# Charge sensitivity and electric drive of a spin qubit

**Conventions.** A Kramers doublet in a fixed magnetic field $\mathbf B$ has the Hamiltonian

$$H=\frac{\mu_B}{2}\,\boldsymbol\sigma\cdot g(V)\mathbf B ,$$

with $g$ a real $3\times3$ matrix (rows: spin components, columns: field components) that does not depend on $\mathbf B$. One gate has the voltage $V(t)=V_0+V_1\cos\omega t$, so $V_1$ is a peak amplitude. A prime is $d/dV$ at $V_0$. Write

$$\mathbf u=g\mathbf B\neq0,\qquad \mathbf n=\mathbf u/|\mathbf u|,\qquad \mathbf d=g'\mathbf B .$$

The splitting is $E=\mu_B|\mathbf u|$. The Rabi frequency $f_R$ counts full population cycles per unit time at resonance, $\hbar\omega=E$.

**Premises.** The motion stays in the doublet, $H$ is linear in $\mathbf B$, and the drive is treated to first order in $V_1$ with the rotating-wave average.

## Problem 1: which $g'$?

The zero-field doublet states $|1(V)\rangle,|2(V)\rangle$ change with the gate. Find a basis in which $g'$ alone describes the drive.

**Solution.** Insert $|\psi\rangle=\sum_b c_b|b(V)\rangle$ into the Schrödinger equation and project on $\langle a|$:

$$i\hbar\dot c_a=\sum_b\left(H_{ab}-i\hbar\dot V D_{ab}\right)c_b,\qquad D_{ab}=\langle a|\partial_V b\rangle .$$

The zero-field energy is common to both states and drops out as a phase. Orthonormality makes $D$ anti-Hermitian. Hence $U'=-DU$ with $U(V_0)=1$ has a unitary solution, and the new basis $|\tilde b\rangle=\sum_a|a\rangle U_{ab}$ has

$$\tilde D=U^\dagger(DU+U')=0 .$$

In this basis the extra term is absent. All $g'$ below are taken in it.

A basis that rotates relative to it by $R(V)$, with $R(V_0)=1$, has the matrix $Rg$. Its derivative acts on $\mathbf B$ as $\mathbf d+\mathbf r\times\mathbf u$, where $\mathbf r$ is the rotation vector per volt. The added vector is perpendicular to $\mathbf u$. It leaves the slope of $E$ alone but changes the transverse part of $\mathbf d$, and the connection term $-i\hbar\dot VD$ of that basis must then be kept.

## Problem 2: charge sensitivity

Find $dE/dV$.

**Solution.** Differentiate $E^2=\mu_B^2\,\mathbf u\cdot\mathbf u$ at fixed $\mathbf B$: $2EE'=2\mu_B^2\,\mathbf u\cdot\mathbf d$. Division by $2E=2\mu_B|\mathbf u|$ gives

$$\frac{dE}{dV}=\mu_B\,\mathbf n\cdot\mathbf d .$$

The slope measures the part of $\mathbf d$ along the spin quantization axis.

## Problem 3: Rabi frequency

Find $f_R$ at amplitude $V_1$.

**Solution.** Take spin axis 3 along $\mathbf n$ and axis 1 along the transverse part of $\mathbf d$. With $d_\parallel=\mathbf n\cdot\mathbf d$ and $d_\perp=|\mathbf n\times\mathbf d|$,

$$H=\frac E2\sigma_3+\frac{\mu_BV_1}{2}\cos\omega t\,\left(d_\parallel\sigma_3+d_\perp\sigma_1\right).$$

In the frame defined by $e^{-i\omega t\sigma_3/2}$ the static term cancels at resonance, and

$$\sigma_1\to\sigma_1\cos\omega t-\sigma_2\sin\omega t .$$

Average over one period. The factors $\cos\omega t$ and $\cos\omega t\sin\omega t$ give zero, and $\cos^2\omega t$ gives $1/2$:

$$\bar H=\frac{\mu_BV_1d_\perp}{4}\,\sigma_1 .$$

From an eigenstate of $\sigma_3$ the flip probability is

$$P(t)=\sin^2\frac{\mu_BV_1d_\perp t}{4\hbar}=\frac{1-\cos 2\pi f_Rt}{2},$$

so that

$$hf_R=\frac{\mu_BV_1}{2}|\mathbf n\times\mathbf d|,\qquad \frac{2hf_R}{V_1}=\mu_B|\mathbf n\times\mathbf d| .$$

The factor 2 on the left comes from the average of $\cos^2\omega t$.

## Problem 4: the sum rule

Combine the two results and find the largest $f_R$ for given $|\mathbf d|$ and $V_1$.

**Solution.** Since $\mathbf n$ is a unit vector, $(\mathbf n\cdot\mathbf d)^2+|\mathbf n\times\mathbf d|^2=|\mathbf d|^2$. Therefore

$$\boxed{\left(\frac{dE}{dV}\right)^2+\left(\frac{2hf_R}{V_1}\right)^2=\mu_B^2\,|g'\mathbf B|^2}$$

Both terms on the left are non-negative, so

$$f_R\le\frac{\mu_BV_1|g'\mathbf B|}{2h},$$

with equality if and only if $dE/dV=0$. At such a sweet spot the whole vector $g'\mathbf B$ drives the spin. In the opposite case, $g'\mathbf B$ parallel to $g\mathbf B$, the gate shifts $E$ and $f_R=0$.

## Problem 5: what the splitting does not show

Let $g$ be known and invertible, and let $dE/dV$ be known for every field direction. Is $g'$ then known?

**Solution.** Split $g'g^{-1}=S+W$ into symmetric and antisymmetric parts, and write $W\mathbf u=\mathbf w\times\mathbf u$. Then

$$\mathbf d=S\mathbf u+\mathbf w\times\mathbf u .$$

The splitting obeys $E^2=\mu_B^2\,\mathbf B^{T}G\mathbf B$ with $G=g^Tg$, and

$$G'=g'^Tg+g^Tg'=g^T(S+W)^Tg+g^T(S+W)g=2g^TSg .$$

The slopes fix $G'$ and thus the six numbers in $S$. The three numbers in $\mathbf w$ cancel, so $g'$ is not known. They turn the quantization axis without changing $E$ to first order, and they enter $f_R$:

$$\frac{2hf_R}{V_1}=\mu_B\left|\mathbf n\times S\mathbf u+\mathbf n\times(\mathbf w\times\mathbf u)\right| .$$

The right side of the sum rule therefore needs the full $g'$. Replacing $g'$ by $Sg$ drops the part that comes from $\mathbf w$.

## Problem 6: hut wire with a side gate

A model hole qubit in a Ge hut wire has $x$ along the wire, $y$ in the plane towards the side gate and $z$ along growth. Assume, in a suitable spin basis at $V_0$,

$$g=\begin{pmatrix}g_x&0&0\\0&g_y&0\\0&0&g_z\end{pmatrix},\qquad
g'=\begin{pmatrix}a&-\rho g_y/g_x&0\\ \rho&0&0\\0&0&b\end{pmatrix}.$$

The assumed values are $g_x=$ 0.5, $g_y=$ 1, $g_z=$ 3, $a=$ 1.5 V⁻¹, $\rho=$ 0.8 V⁻¹ and $b=$ −1 V⁻¹. The field is $\mathbf B=B(\sin\theta,0,\cos\theta)$ with $B=$ 0.3 T, and $V_1=$ 2 mV. Find the sweet spot between the $z$ and $x$ directions, its Rabi frequency, and the role of $\rho$.

**Solution.** Here $g'g^{-1}$ has the symmetric part $S=\mathrm{diag}(a/g_x,0,b/g_z)$ and the rotation vector $\mathbf w=(0,0,\rho/g_x)$. So $\rho$ is invisible in $dE/dV$ for every field direction.

With $g_*=\sqrt{g_x^2\sin^2\theta+g_z^2\cos^2\theta}$ and $\mathbf d=B(a\sin\theta,\rho\sin\theta,b\cos\theta)$, Problems 2 and 3 give

$$\frac{dE}{dV}=\mu_BB\,\frac{g_xa\sin^2\theta+g_zb\cos^2\theta}{g_*},$$

$$f_R=\frac{\mu_BBV_1}{2h}\sqrt{\rho^2\sin^2\theta+\frac{(g_za-g_xb)^2\sin^2\theta\cos^2\theta}{g_*^2}} .$$

Because $a$ and $b$ have opposite signs, the slope vanishes at

$$\tan^2\theta_0=-\frac{g_zb}{g_xa},$$

which gives $\theta_0=$ 63.4°. There the sum rule reduces to

$$f_R=\frac{\mu_BBV_1}{2h}\sqrt{(a^2+\rho^2)\sin^2\theta_0+b^2\cos^2\theta_0},$$

or 6.65 MHz, at a qubit frequency $E/h$ of 5.94 GHz. With $\rho$ set to zero the same formula gives 5.94 MHz.

The slope, the Rabi frequency, the Rabi term $2f_R/V_1$ and the root of the sum of the squares of slope and Rabi term for four field directions are:

| Field direction | $h^{-1}dE/dV$ (GHz/V) | $f_R$ (MHz) | $2f_R/V_1$ (GHz/V) | $\mu_B\lvert g'\mathbf B\rvert/h$ (GHz/V) |
|---|---|---|---|---|
| along $z$ | −4.20 | 0 | 0 | 4.20 |
| $\theta=$ 45° | −2.20 | 5.43 | 5.43 | 5.86 |
| $\theta_0$ | 0 | 6.65 | 6.65 | 6.65 |
| along $x$ | 6.30 | 3.36 | 3.36 | 7.14 |

In each row the squares of the second and fourth columns add to the square of the last, up to rounding. For the field along $x$ the drive comes entirely from $\rho$: a $g'$ rebuilt from splittings as $Sg$ would give $f_R=0$ there. These numbers belong to the model, since they rest on the assumed $g$ and $g'$.

Frequency per gate voltage is plotted against the field angle $\theta$ for the slope $h^{-1}dE/dV$, the Rabi term $2f_R/V_1$ and the bound $\mu_B|g'\mathbf B|/h$, with $B=$ 0.3 T and the assumed $g$ and $g'$ held fixed. At $\theta_0$ the slope crosses zero and the Rabi term touches the bound; at all other angles it stays below.

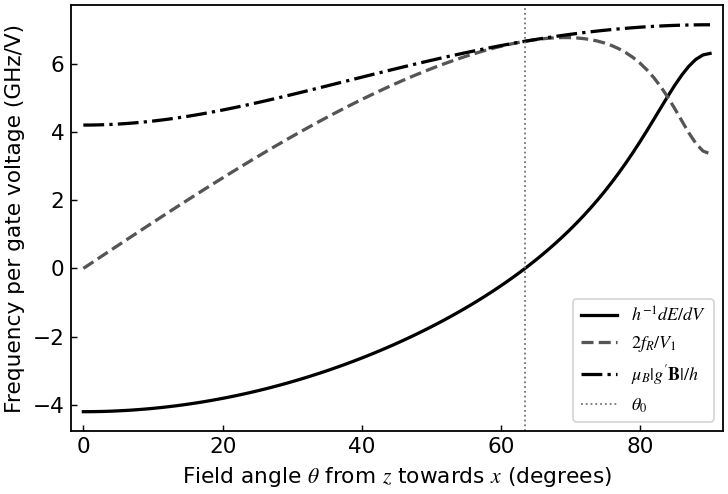

